# Atom fraction carried by sputtered clusters with a power-law size distribution

**Problem.** The number yield of sputtered $n$-atom particles, monomers included, is proportional to $n^{-d}$. Find the condition on $d$ for a finite total yield of atoms, and the fraction of the sputtered atoms that leave bound in clusters. Determine how this fraction depends on $d$ and on a largest cluster size. Evaluate it for a model of germanium under polyatomic ion bombardment.

## Premises and conventions

**P1.** The target consists of one element. Each ejected particle contains a whole number $n\ge 1$ of target atoms. A particle with $n=1$ is a *monomer*, and one with $n\ge 2$ is a *cluster*. Atoms of the projectile are not counted.

**P2.** The number yield $Y_n$ is the mean number of $n$-atom particles per incident projectile, summed over all emission directions, energies and charge states. A polyatomic ion counts as one projectile. All $Y_n$ refer to the same stage of the flight from the surface, so each sputtered atom is counted once, in one particle.

**P3.** One power law, with a real exponent $d$, holds for all sizes including the monomer:

$$Y_n=Y_1\,n^{-d},\qquad n=1,2,3,\dots \tag{1}$$

Setting $n=1$ shows that the constant of proportionality is the monomer yield $Y_1$, which is taken to be positive and finite. There is no largest size, except in Step 6, where one is introduced.

## Step 1. Count atoms and particles

By P1 a particle of size $n$ removes $n$ atoms from the target. The number of atoms per projectile that leave in particles of this size is therefore

$$nY_n=Y_1\,n^{-(d-1)}.$$

The distribution of atoms over sizes is again a power law, with the exponent lowered by one. Define the partial sum

$$S_N(s)=\sum_{n=1}^{N}n^{-s}.$$

By P2 the contributions of different sizes add without double counting. The sizes from $1$ to $N$ thus contribute

$$\sum_{n=1}^{N}Y_n=Y_1S_N(d)\ \ \text{particles},\qquad \sum_{n=1}^{N}nY_n=Y_1S_N(d-1)\ \ \text{atoms}. \tag{2}$$

The total yields are the limits of these expressions as $N\to\infty$.

## Step 2. Decide when the totals are finite

For $s>0$ the function $x^{-s}$ decreases strictly. On the interval $n<x<n+1$ it lies below $n^{-s}$, and on $n-1<x<n$ it lies above. Both intervals have unit length, so

$$\int_n^{n+1}x^{-s}\,dx<n^{-s}<\int_{n-1}^{n}x^{-s}\,dx. \tag{3}$$

The left inequality is used for $n\ge1$ and the right one for $n\ge2$.

**Case $s\le1$.** Each term satisfies $n^{-s}\ge 1/n$. Summing the left inequality of (3), taken with exponent $1$, from $n=1$ to $N$ gives

$$S_N(s)\ge S_N(1)>\int_1^{N+1}\frac{dx}{x}=\ln(N+1). \tag{4}$$

The partial sums grow without bound.

**Case $s>1$.** Keeping the first term and applying the right inequality of (3) to the others gives

$$S_N(s)\le 1+\int_1^N x^{-s}\,dx=1+\frac{1-N^{1-s}}{s-1}<1+\frac{1}{s-1}.$$

The partial sums increase with $N$ and are bounded above, so they converge by the monotone convergence theorem. Their limit is the Riemann zeta function,

$$\zeta(s)=\sum_{n=1}^{\infty}n^{-s},\qquad s>1.$$

Write $R_N(s)=\zeta(s)-S_N(s)$ for the remainder. Summing (3) over all $n\ge N+1$ places it between the integrals of $x^{-s}$ from $N+1$ to infinity and from $N$ to infinity:

$$\frac{(N+1)^{1-s}}{s-1}<R_N(s)<\frac{N^{1-s}}{s-1}. \tag{5}$$

Now apply the two cases to (2), with $s=d$ for particles and $s=d-1$ for atoms. The total particle yield $P$ and the total atom yield $Y$ are

$$P=Y_1\,\zeta(d)\quad(d>1),\qquad Y=Y_1\,\zeta(d-1)\quad(d>2). \tag{6}$$

Hence **the total atom yield is finite if and only if $d>2$**. For $1<d\le2$ the law (1) gives a finite number of particles but a divergent number of atoms.

## Step 3. Form the atom fraction

Let $d>2$. The share of all sputtered atoms that travel in particles of size $n$ is

$$w_n=\frac{nY_n}{Y}=\frac{n^{1-d}}{\zeta(d-1)}, \tag{7}$$

and these shares add up to one by the definition of $\zeta$. The fraction $f$ bound in clusters is the sum of the shares with $n\ge2$. This sum contains the whole zeta series except its first term, which equals $1$:

$$f=\sum_{n=2}^{\infty}w_n=\frac{\zeta(d-1)-1}{\zeta(d-1)}.$$

Therefore

$$\boxed{\,f=1-\frac{1}{\zeta(d-1)},\qquad d>2\,} \tag{8}$$

The result holds under P1 to P3 with $d>2$. The factor $Y_1$ has cancelled, so the exponent fixes $f$ whatever the size of the yield. Of the $Y$ atoms sputtered per projectile, $Y_1=(1-f)Y$ leave as monomers and $fY$ leave in clusters.

## Step 4. Compare with the fraction of particles

The fraction of the ejected *particles* that are clusters follows from (6):

$$g=\frac{P-Y_1}{P}=1-\frac{1}{\zeta(d)}. \tag{9}$$

For each $n\ge2$ we have $n^{1-d}>n^{-d}$. Thus $\zeta(d-1)>\zeta(d)$, and so $f>g$: clusters carry a larger share of the atoms than their share of the particles.

The mean number of atoms per particle, $\bar n$, and per cluster, $\bar n_{\mathrm c}$, are

$$\bar n=\frac{Y}{P}=\frac{\zeta(d-1)}{\zeta(d)}=\frac{1-g}{1-f},\qquad \bar n_{\mathrm c}=\frac{Y-Y_1}{P-Y_1}=\frac{\zeta(d-1)-1}{\zeta(d)-1}. \tag{10}$$

## Step 5. Find the dependence on the exponent

**Monotonicity.** Each term $n^{1-d}$ with $n\ge2$ decreases strictly as $d$ rises, while the first term stays equal to $1$. Hence $\zeta(d-1)$ decreases strictly, and by (8) so does $f$.

**Bounds.** Summing the left inequality of (3) over all $n\ge1$ gives $\zeta(s)>1/(s-1)$. The upper bound in (5) with $N=1$ gives $\zeta(s)<1+1/(s-1)$. With $s=d-1$ these read

$$\frac{1}{d-2}<\zeta(d-1)<\frac{d-1}{d-2}.$$

All three members are positive, so taking reciprocals reverses the order:

$$\frac{d-2}{d-1}<\frac{1}{\zeta(d-1)}<d-2.$$

Subtracting each member from $1$ reverses it again:

$$3-d<f<\frac{1}{d-1}. \tag{11}$$

As $d$ approaches $2$ from above, both bounds tend to $1$, so $f\to1$. As $d\to\infty$ the upper bound tends to zero, and since $f$ is positive, $f\to0$.

**Equal shares.** By (5) the zeta series converges uniformly on $d\ge d_0$ for any $d_0>2$, so $f$ is continuous in $d$. Being strictly decreasing, it takes each value between $0$ and $1$ once. Monomers and clusters carry equal numbers of atoms when $\zeta(d-1)=2$, whose numerical root is $d_{1/2}$ = 2.729. Clusters carry the majority of the atoms for $2<d<d_{1/2}$, and monomers do so for $d>d_{1/2}$.

**Steep distributions.** From (8),

$$\frac{f}{1-f}=\zeta(d-1)-1=2^{1-d}+R_2(d-1).$$

The remainder is positive, and by (5) it is less than $2^{2-d}/(d-2)=2^{1-d}\cdot 2/(d-2)$. Therefore

$$2^{1-d}<\frac{f}{1-f}<2^{1-d}\,\frac{d}{d-2}. \tag{12}$$

As $d\to\infty$, both $d/(d-2)$ and $1-f$ tend to $1$. The ratio of $f$ to $2^{1-d}=2Y_2/Y_1$ then tends to $1$, so in this limit the dimers determine the bound fraction.

## Step 6. Introduce a largest cluster size

Replace P3 by the premise that (1) holds for $n\le N$ and that $Y_n=0$ for $n>N$. The sums (2) are then finite for every real $d$, and the argument of Step 3 gives

$$f_N=1-\frac{1}{S_N(d-1)}. \tag{13}$$

For $d\le2$, inequality (4) yields

$$1-\frac{1}{\ln(N+1)}<f_N<1.$$

Thus $f_N\to1$ as $N\to\infty$. The fraction stays bounded, while the atom yield at fixed $Y_1$ diverges.

For $d>2$, subtract (13) from (8):

$$f-f_N=\frac{1}{S_N(d-1)}-\frac{1}{\zeta(d-1)}=\frac{R_N(d-1)}{S_N(d-1)\,\zeta(d-1)}.$$

Using (5) in the numerator and $\zeta>S_N$ in the denominator gives

$$0<f-f_N<\frac{N^{2-d}}{(d-2)\,[S_N(d-1)]^2}. \tag{14}$$

A largest size lowers the bound fraction, and $f_N$ converges to (8) as $N\to\infty$.

## Step 7. Numerical illustration: Ge under polyatomic ions

Consider a model germanium target that emits Ge atoms and $\mathrm{Ge}_n$ clusters according to P1 to P3 when struck by polyatomic ions. Take an assumed exponent $d$ = 3.5 and an assumed total yield $Y$ = 20 Ge atoms per incident ion. The results below belong to this model.

Since $d>2$, equation (8) applies. The first ten terms of the series give $S_{10}(d-1)$ = 1.3219. By (5) the remainder lies between 0.0183 and 0.0211, which confines $f$ between 0.2538 and 0.2554. The full series gives $\zeta(d-1)$ = 1.3415, and hence

$f=1-1/\zeta(d-1)$ = **0.2546**.

From (6), the monomer yield is $Y_1=Y/\zeta(d-1)$ = 14.9 per ion, and the remaining 5.09 atoms per ion leave in clusters. Equations (1) and (7) distribute the yield over the sizes as follows.

| Size $n$ | Particles per ion, $Y_n$ | Atoms per ion, $nY_n$ | Share of atoms, $w_n$ |
|---|---|---|---|
| 1 | 14.9 | 14.9 | 0.745 |
| 2 | 1.32 | 2.64 | 0.132 |
| 3 | 0.319 | 0.956 | 0.0478 |
| 4 | 0.116 | 0.466 | 0.0233 |
| 5 and above | 0.136 | 1.03 | 0.0517 |
| All sizes | 16.8 | 20 | 1 |

With $\zeta(d)$ = 1.1267, equation (9) gives a particle fraction $g$ = 0.112. By (10) the mean size is 1.19 atoms per particle and 2.69 atoms per cluster.

If the distribution ended at $\mathrm{Ge}_{10}$, equation (13) would give $f_{10}$ = 0.244. This is lower than $f$ by 0.0110, within the bound of 0.0121 set by (14).

In the model without a largest size, clusters make up 11.2 % of the ejected particles and carry **25.5 % of the sputtered Ge atoms**, about one atom in four.

The atom fraction $f$ falls steadily from $1$ as the exponent $d$ rises above $2$, passes one half at $d_{1/2}$ = 2.729, and stays above the particle fraction $g$ throughout. The curves show (8), (9) and, for a distribution ending at $\mathrm{Ge}_{10}$, (13); none of them depends on the size of the yield. The largest size lowers the bound fraction strongly near $d=2$, but only slightly at the value $d$ = 3.5 assumed for germanium.

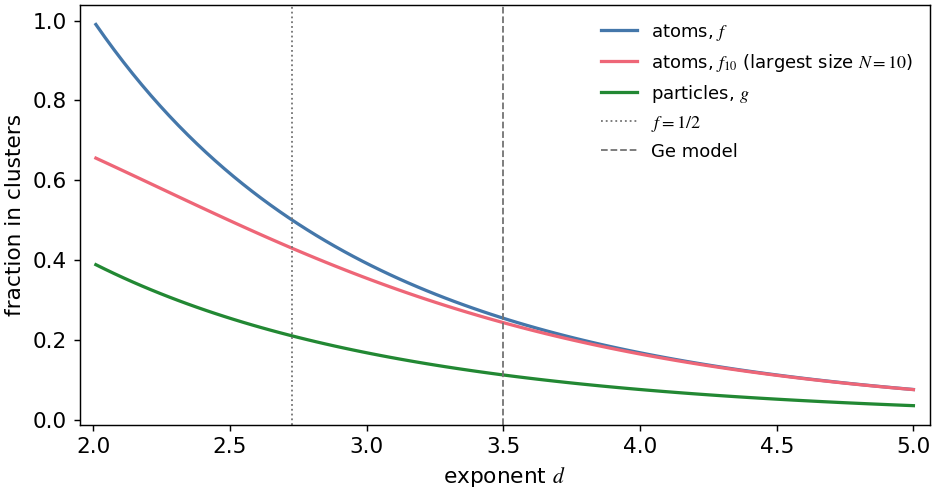

